Charge-transfer origin of the Miedema electronegativity term: energy per atom and energy per pair

1. Statement

Let the Fermi levels of the two d-band metals in an ordered alloy AB differ by D = eΔφ before any charge moves. Equalising them takes from each A atom, and gives to each B atom, a number of electrons

q = D/[2(1/n + U_eff)].   (1)

The transfer contributes to the enthalpy of formation, per atom,

ΔH = −D²/[8(1/n + U_eff)] = −P(Δφ)²,  with P = e²/[8(1/n + U_eff)].   (2)

Here n is the density of states per atom, counting both spins, and U_eff = U − V_M is the on-site Coulomb energy less the Madelung energy. For a Friedel band of width W, 1/n = W/10. Equation (2) has the form of Miedema's electronegativity term: it is negative and quadratic in Δφ. The energy per AB pair is 2ΔH. Below, the stiffness against charge transfer is abbreviated as

κ = 1/n + U_eff.

The result holds under the following premises and conventions.

(a) The sample has N atoms, N/2 of each kind. All A sites are equivalent, and so are all B sites. "Per atom" means the total divided by N, and "per pair" means the total divided by N/2. The coefficient P refers to this composition and includes every composition factor. Temperature and pressure are zero, so enthalpy equals energy.

(b) In the reference state neutral atoms occupy the alloy sites and keep the Fermi levels of their pure metals, μ_A = −eφ_A and μ_B = −eφ_B, on a common energy scale. The elementary charge e is positive, and the electronegativity φ is a voltage. B is the more electronegative metal, so Δφ = φ_B − φ_A and D = μ_A − μ_B are positive. ΔH is the energy change from this state caused by the transfer.

(c) Each site carries a Friedel band, a rigid rectangular d band with room for 10 electrons. The widths are W_A and W_B, so n_A = 10/W_A and n_B = 10/W_B. The neutral atoms hold z_A and z_B electrons. The mean values are defined by W = (W_A + W_B)/2 and 1/n = (1/n_A + 1/n_B)/2 = W/10.

(d) A site i with x_i extra electrons has the on-site energy U_i x_i²/2, and U = (U_A + U_B)/2. Different sites, a distance r_ij apart, interact as point charges, and there is no macroscopic electric field. With s_i = −1 on A sites, s_i = +1 on B sites and the nearest-neighbour distance d, the Madelung constant and the Madelung energy are

M = −Σ_(j≠i) s_i s_j d/r_ij,   V_M = Me²/(4πε₀d).

The arrangement is taken to be such that M is the same on every site.

(e) The stiffness is positive, κ > 0. Neither Fermi level reaches a band edge, which requires q < z_A and q < 10 − z_B.

2. A wrong attempt

The attempt in this section is wrong, and its result (W4) is not to be used.

Move q electrons from an A atom to a B atom, and do the same throughout the crystal. The step between the Fermi levels releases the energy qD. Emptying states below μ_A and filling states above μ_B costs q²/(2n_A) + q²/(2n_B). The band energy therefore changes by

−qD + q²/n.   (W1)

Charging the two atoms costs on-site energy, part of which the Madelung attraction returns:

U_A q²/2 + U_B q²/2 − V_M q² = U_eff q².   (W2)

The sum of the two contributions, the position of its minimum and its value there are

E(q) = −qD + κq²,   q = D/(2κ),   E_min = −D²/(4κ).   (W3)

The attempt now argues that n is a density of states per atom, U an energy per atom and q a charge per atom, so that E_min must be the enthalpy per atom:

ΔH_wrong = −D²/(4κ),   P_wrong = e²/(4κ).   (W4, wrong)

For the model LaNi of Section 6, with the parameters assumed there, this gives −25.8 kJ per mole of atoms. The expression has the dimension of an energy, is negative, is quadratic in Δφ and comes with the same q as (1). Checks of dimension, sign, scaling and charge therefore do not expose it.

3. The symptom

According to (W4), every transferred electron releases the full initial step D, although the step closes while the electrons move.

To see this, count the electrons. There are N/2 donors, so the number moved in the whole sample is

Q = Nq/2.

If (W4) were the energy per atom, the sample would release ND²/(4κ). With q = D/(2κ) this equals NqD/2 = QD, or D for each electron.

The attempt's own function E contradicts that. After x electrons per pair have moved, the next electron finds the remaining step

g(x) = −dE/dx = D − 2κx.

This falls linearly from D at x = 0 to zero at x = q. Its mean over the transfer is

(1/q) ∫ from 0 to q of g(x) dx = D − κq = D/2.   (3)

The sample thus releases QD/2. A release of QD would leave nothing to pay for band filling and charging, whose net cost (N/2)κq² is positive by premise (e).

A derivative shows the same defect. The total energy depends explicitly on D through the term −QD. At the minimum it is stationary in q, so the change of q with D drops out, and the derivative of the total energy with respect to D is −Q. An enthalpy per atom must therefore obey

d(ΔH)/dD = −Q/N = −q/2.

The wrong result gives d(ΔH_wrong)/dD = −D/(2κ) = −q. That corresponds to Nq transferred electrons, as if all N atoms were donors.

4. The faulty line

The fault is in (W4). Lines (W1) to (W3) are correct, and they describe one AB pair. Line (W1) contains the band energy of an A atom and that of a B atom. Line (W2) contains two on-site energies and the Madelung energy of two sites, −V_M q²/2 for each. Each parameter belongs to a single atom, but the sum runs over two atoms. E_min is therefore the energy per pair, and it must be divided by 2 before it is quoted per atom.

5. The mended derivation

The energy of the whole sample is written first and divided by N afterwards, so that the number of atoms stays explicit.

Band energy of one site. A band of width W_i centred at ε has its bottom at ε − W_i/2. With z electrons it is filled up to μ_i = ε − W_i/2 + zW_i/10. The mean energy of these electrons lies halfway between the bottom and μ_i, so the band energy is

E_b(z) = z(ε − W_i/2) + W_i z²/20.

Adding x electrons changes it by

E_b(z + x) − E_b(z) = μ_i x + W_i x²/20 = μ_i x + x²/(2n_i).

The same expression holds for negative x, as long as the Fermi level stays inside the band.

Energy of the sample. Adding the Coulomb terms of premise (d) gives

E_tot = Σ_i [μ_i x_i + (1/n_i + U_i)x_i²/2] + (1/2) Σ_i Σ_(j≠i) e²x_i x_j/(4πε₀r_ij).   (4)

The factor 1/2 before the double sum is needed because that sum meets each pair of sites twice.

Sum over the sites. Neutrality and the equivalence of the sites give x_i = s_i q. The three parts of (4) become:

linear terms: (N/2)(μ_B − μ_A)q = −(N/2)qD;

quadratic one-site terms: (N/4)(1/n_A + U_A + 1/n_B + U_B)q² = (N/2)(1/n + U)q²;

intersite terms: (1/2)N(−V_M)q² = −(N/2)V_M q².

Their sum, divided by N, is

E_tot/N = (−qD + κq²)/2.   (5)

This is half the function E(q) of (W3), which proves that E(q) is an energy per pair.

Equal Fermi levels. The Fermi level of a charged site, including its electrostatic shift, is μ_i′ = ∂E_tot/∂x_i. From (4),

μ_A′ = μ_A − (1/n_A + U_A − V_M)q,

μ_B′ = μ_B + (1/n_B + U_B − V_M)q.

Their difference is μ_A′ − μ_B′ = D − 2κq, the remaining step of Section 3. It vanishes at q = D/(2κ), which is (1). The derivative of (5) vanishes at the same q, and the stationary point is a minimum because κ > 0.

Enthalpy. Inserting this q in (5) gives

ΔH = (1/2)[−D²/(2κ) + D²/(4κ)] = −D²/(8κ).

With D = eΔφ this is (2). In terms of the band width it reads

ΔH = −e²(Δφ)²/[8(W/10 + U − V_M)].

Both checks of Section 3 are now met. The sample releases ND²/(8κ) = QD/2, in agreement with (3), and d(ΔH)/dD = −D/(4κ) = −q/2.

6. Size of the error in a model LaNi

The wrong result is twice the right one for every set of parameters that meets the premises. The error ΔH_wrong − ΔH equals ΔH itself.

For its absolute size take a model of the LaNi kind, with the donor A labelled La and the acceptor B labelled Ni. All of the following parameters are assumed, and the results belong to the model, not to the real compound.

Band widths: W_A = 6 eV and W_B = 4 eV.
Band fillings: z_A = 2 and z_B = 8.
On-site energies: U_A = 9 eV and U_B = 11 eV.
Madelung constant and distance: M = 1.75 and d = 0.3 nm.
Electronegativity difference: Δφ = 1.5 V.

These give 1/n = 0.500 eV, V_M = 8.40 eV, U_eff = 1.60 eV and κ = 2.10 eV. The transfer is q = 0.357 electrons. It is smaller than both z_A and 10 − z_B, and κ is positive, so premise (e) is met.

The energy per atom in (5) is made up of four terms:

gain from the initial step, −qD/2: −0.268 eV;
band filling, q²/(2n): 0.0319 eV;
on-site charging, Uq²/2: 0.638 eV;
Madelung attraction, −V_M q²/2: −0.536 eV.

Their sum is ΔH = −0.134 eV. The wrong value, −0.268 eV, coincides with the first term alone, which is the symptom of Section 3 in numbers. The two results compare as follows.

Enthalpy per mole of atoms: right −12.9 kJ, wrong −25.8 kJ.
Coefficient P per atom: right 0.0595 eV/V², wrong 0.119 eV/V².
Energy released per transferred electron: right 0.750 eV, wrong 1.50 eV.

The slip overstates the stabilisation by 12.9 kJ per mole of atoms. The number −25.8 kJ is the right value for a mole of LaNi formula units, which contains two moles of atoms.

The energy per atom, E(x)/2 from (5), is compared in the figure with the energy per pair, E(x) from (W3), as the transfer x varies at fixed D = 1.50 eV and κ = 2.10 eV. Both curves have their minimum at q = 0.357 electrons, but the pair curve is twice as deep, −0.268 eV against −0.134 eV. The straight line −xD/2, the gain per atom from the initial step alone, passes through the minimum of the pair curve, so quoting that minimum per atom leaves nothing to pay for band filling and charging.

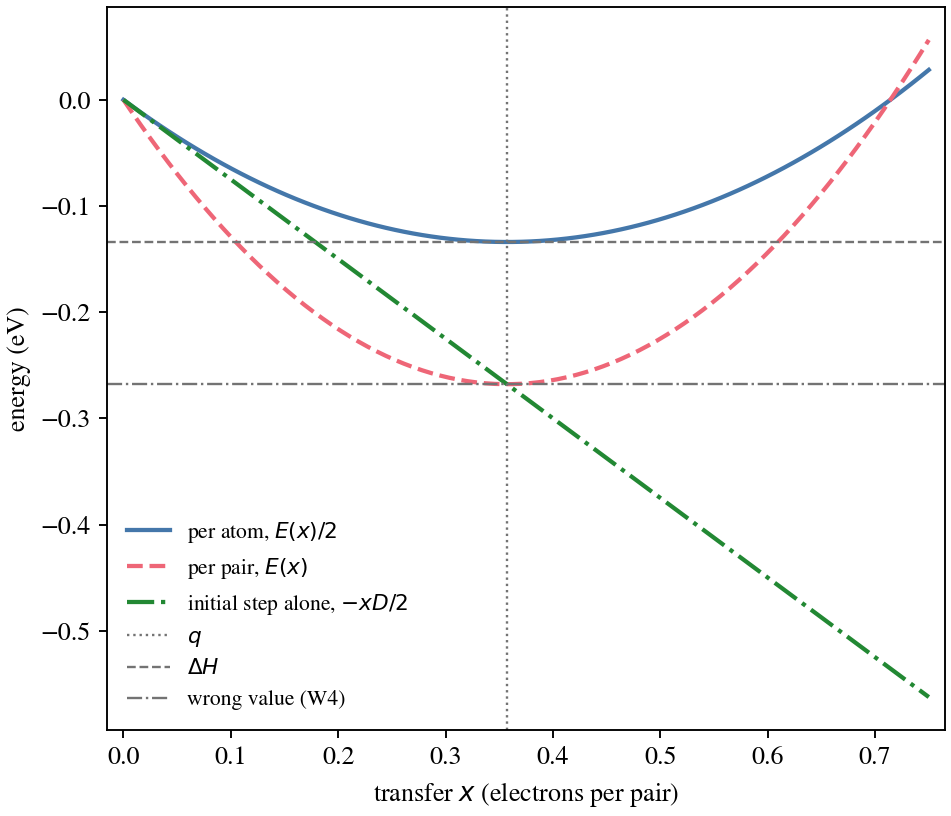

The error carries over to any total obtained by multiplying by a number of atoms. Take a layer of the model alloy, 10 nm thick, formed in a metal contact stack, with an assumed volume of 0.02 nm³ per atom. It holds 5.00 × 10¹⁶ atoms per cm². The charge-transfer term releases 10.7 J/m² in this layer, whereas (W4) predicts 21.5 J/m².

A cluster whose atoms can be counted one by one confirms the factor. Put four A and four B atoms alternately on the corners of a cube of edge d, and keep the other parameters. Each site has three unlike neighbours at d, three like neighbours at √2 d and one unlike neighbour at √3 d. Hence M = 3 − 3/√2 + 1/√3 = 1.46 and κ = 3.51 eV. Minimising (4) over all eight charges, with their sum held at zero and no pattern imposed, gives a transfer of 0.214 electrons and a total energy of −0.641 eV. Eight times the value from (2) is −0.641 eV, in agreement. Eight times the value from (W4) is −1.28 eV.

Used in reverse, the wrong formula distorts the parameters. If (W4) is fitted to the right enthalpy per atom at known D and n, the condition D²/(4κ_fit) = D²/(8κ) gives κ_fit = 2κ. The fitted net Coulomb cost is then 2U_eff + 1/n, which in the model is 3.70 eV instead of 1.60 eV. The charge inferred from (1) is halved, to 0.179 electrons instead of 0.357.